Acoustic-phonon rate in a Kane band: why does the overlap factor tend to 1/3 and not 1/4?

QUESTION

I am writing a Monte Carlo model of Γ-valley electrons in an In0.53Ga0.47As channel. All band and lattice parameters are assumed round numbers, so the results belong to the model and not to the alloy. The Γ band obeys

ħ²k²/2m = E(1 + αE),

with E measured from the band edge. The L valleys of the model open at an assumed energy E_L = 0.5 eV above that edge, and I need the acoustic rate within the Γ valley up to E_L.

I start from the parabolic rate C√E and replace √E by √(E(1+αE)) · (1+2αE) to correct the density of states. I was told to multiply by an overlap factor as well:

F = [(1+αE)² + (αE)²/3] / (1+2αE)².

At large αE the electron is half s-like and half p-like. Squaring the s weight gives 1/4, yet F tends to 1/3. Where does the rest come from? And can the whole formula be derived by two different methods, so that one checks the other?

ANSWER

The missing 1/12 comes from scattering between the p-like parts of the two states. The full result is

1/τ(E) = C √(E(1+αE)) (1+2αE) F(E),
C = √2 m^(3/2) Ξ² k_BT / (π ħ⁴ ρ v²).

Here 1/τ is the total out-scattering rate, absorption plus emission, with spin conserved. Ξ is the band energy shift per unit dilation, ρ the mass density, v the longitudinal sound velocity and T the lattice temperature.

The model behind both derivations

Take one s-like cell function S and three p-like ones X, Y, Z, without spin–orbit coupling. Put the S edge at 0 and the p edge at −E₀. With the phases of the p functions chosen to make the coupling real, the Hamiltonian for either spin is

H_SS = 0, H_Sj = H_jS = P k_j, H_ij = −E₀ δ_ij (i, j = X, Y, Z).

The branch with E > 0 satisfies E(E+E₀) = P²k². Dividing by E₀ gives your dispersion, with

α = 1/E₀ and P² = ħ²E₀/2m.

A longitudinal wave with displacement u(r) adds the energy Ξ div u. I take it to be the same for all four cell functions and smooth on the scale of a cell. Define also

W = Ξ² k_BT / (ρv²).

DERIVATION 1: golden rule, summed over final states

Step 1, the cell part of the state. Write it as a on S and b along the unit vector k/k in the p space. The p rows of the eigenvalue equation give Pk a = (E+E₀) b, so

b²/a² = P²k²/(E+E₀)² = E/(E+E₀).

With a² + b² = 1 and E₀ = 1/α,

a² = (1+αE)/(1+2αE), b² = αE/(1+2αE).

Step 2, the overlap. For two states of equal energy whose wave vectors enclose the angle θ, the scalar product of the cell parts is a² + b² cos θ. Its square is

I(θ) = [1 + αE + αE cos θ]² / (1+2αE)².

Step 3, the phonons. In a crystal of volume V, a mode with wave number q and frequency ω = vq gives the squared matrix element

|M|² = ħΞ²q²/(2ρVω) · (n + 1/2 ∓ 1/2) · I(θ),

with the upper sign for absorption and n the phonon occupation. The two processes add up to the factor 2n+1. For ħω ≪ k_BT this is 2k_BT/ħω, and the sum becomes

|M|² = (W/V) I(θ).

The wave number q has dropped out, so all dependence on angle sits in I(θ).

Step 4, the final states. Neglect ħω in the energy balance. The density of final states per volume, for one spin, is

g(E) = (k²/2π²) dk/dE.

Differentiating the dispersion gives dk/dE = m(1+2αE)/(ħ²k), hence

g(E) = m k (1+2αE) / (2π²ħ²) = (2m)^(3/2) √(E(1+αE)) (1+2αE) / (4π²ħ³).

Step 5, the angular average. Over the sphere, cos θ averages to 0 and cos²θ to 1/3. The cross term of I(θ) vanishes and

⟨I⟩ = [(1+αE)² + (αE)²/3] / (1+2αE)² = F.

Step 6, assembly. The golden rule gives

1/τ = (2π/ħ) W g(E) F = C √(E(1+αE)) (1+2αE) F.

For your code: the final direction is uniform in azimuth about the initial k, and cos θ has a probability density proportional to [1 + αE + αE cos θ]².

DERIVATION 2: decay from the local Green function

This route has no list of final states, no angle between two wave vectors and no group velocity. It treats the lattice as a frozen thermal strain field and finds how fast the averaged electron wave decays.

Step 1, the strain field. Expand the dilation div u in plane waves with amplitudes D_q. The elastic energy is (1/2)ρv²V Σ|D_q|². Since the field is real, q and −q share one complex amplitude, and the pair has energy ρv²V|D_q|². Equipartition assigns k_BT to its two real components, so

⟨|D_q|²⟩ = k_BT/(ρv²V).

All q have equal weight. The potential U = Ξ div u therefore has the correlation

⟨U(r)U(r′)⟩ = W δ(r−r′).

Step 2, the self-energy. To second order in U, averaging over the strain gives the 4×4 matrix

Σ(E) = W ∫ d³k/(2π)³ G(k,E), G = (E + i0 − H)⁻¹.

Step 3, the resolvent. Let D = E(E+E₀) − P²k². Inverting the matrix in blocks gives

G_SS = (E+E₀)/D,
G_Sj = P k_j/D,
G_ij = δ_ij/(E+E₀) + P²k_ik_j/[(E+E₀)D].

The entries G_Sj are odd in k and integrate to zero. By isotropy, k_ik_j may be replaced by δ_ij k²/3.

Step 4, the imaginary part. For E > 0 the shift E + i0 turns 1/D into a function with imaginary part −πδ(D). The delta function integrates to

∫ d³k/(2π)³ δ(D) = k/(4π²P²),

where k on the right is the wave number at energy E. There P²k² = E(E+E₀), so

−Im Σ_SS = W k (E+E₀)/(4πP²),
−Im Σ_XX = W k E/(12πP²),

and the Y and Z entries equal the X entry.

Step 5, the weights of the state. Let the two edges be E_S and E_P, so that (E−E_S)(E−E_P) = P²k². By the Hellmann–Feynman theorem the S weight is ∂E/∂E_S at fixed k. Differentiating, then setting E_S = 0 and E_P = −E₀, gives

w_S = (E+E₀)/(2E+E₀), w_P = 1 − w_S = E/(2E+E₀).

Step 6, the decay. A probability falling as exp(−t/τ) corresponds to an energy with imaginary part −ħ/2τ. To first order in Σ,

1/τ = (2/ħ)[w_S(−Im Σ_SS) + w_P(−Im Σ_XX)]
= W k/(2πħP²) · [(E+E₀)² + E²/3]/(2E+E₀).

Inserting P² = ħ²E₀/2m and E₀ = 1/α turns this into

1/τ = W m k/(πħ³) · [(1+αE)² + (αE)²/3]/(1+2αE).

With k = √(2mE(1+αE))/ħ this is the result of derivation 1, prefactor included.

This form also answers your first question, because it amounts to

F = w_S² + w_P²/3.

The p part of the initial state points along one direction, and the local p density of states is shared equally among three. At large αE both weights tend to 1/2, so F tends to 1/4 + 1/12 = 1/3.

WHAT IT DOES TO YOUR RATE

Expanding the squares gives

(1+2αE) F = 1 + (4/3)(αE)²/(1+2αE).

The overlap thus removes the first-order growth of the factor 1+2αE. The rate still exceeds the parabolic one for every E > 0, since both this expression and √(1+αE) exceed 1.

For numbers, take T = 300 K and these assumed parameters: m = 0.04 electron masses, α = 1.25 eV⁻¹, Ξ = 8 eV, ρ = 5500 kg/m³ and v = 4500 m/s. "Ratio" is the full rate divided by C√E.

E = 0.1 eV: F = 0.813, ratio 1.08, 1/τ = 2.11 × 10¹¹ s⁻¹
E = 0.3 eV: F = 0.633, ratio 1.30, 1/τ = 4.40 × 10¹¹ s⁻¹
E = 0.5 eV: F = 0.547, ratio 1.57, 1/τ = 6.87 × 10¹¹ s⁻¹

At the L threshold, correcting the density of states alone would multiply the parabolic rate by 2.87. That is 1.83 times the ratio obtained with the overlap.

The full rate is compared here with the parabolic rate C√E and with the rate corrected for the density of states alone, for energies up to 0.5 eV; T, m, α, Ξ, ρ and v keep the values given above. The full rate lies between the other two and stays closer to the parabolic one, while the rate without the overlap pulls away from both as E grows.

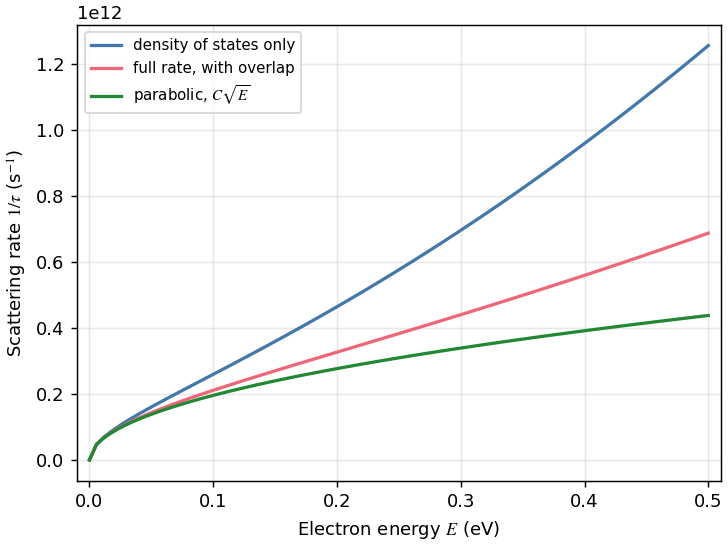

WHAT EACH ROUTE ASSUMES

Both routes assume:
- the four-function Kane model without spin–orbit coupling, free-electron term or remote bands, which fixes α = 1/E₀;
- a deformation energy equal for the s and p functions;
- isotropic longitudinal waves with ω = vq;
- lowest order in the electron–phonon coupling;
- scattering within the Γ valley. Transfer to the L valleys is a separate rate to be added.

Derivation 1 assumes in addition:
- the golden rule, with empty final states;
- ħω ≪ k_BT, used to replace 2n+1 by 2k_BT/ħω;
- ħω negligible in the energy balance, so that initial and final states share one E.

You can check the second item in your model. The largest momentum transfer at E_L is 2ħk, which requires a phonon of 5.47 meV, against k_BT = 25.9 meV. With x = ħω/k_BT, the ratio of 2n+1 to 2/x is (x/2) coth(x/2). For this phonon it exceeds 1 by 0.37 percent.

Derivation 2 assumes in addition:
- a classical strain field in thermal equilibrium, which replaces the phonon occupations by equipartition;
- a field that stays frozen while the electron scatters, which replaces the neglect of ħω;

- a self-energy of second order in U, of which the imaginary part alone is kept. The real part shifts energies and is left out of the band model.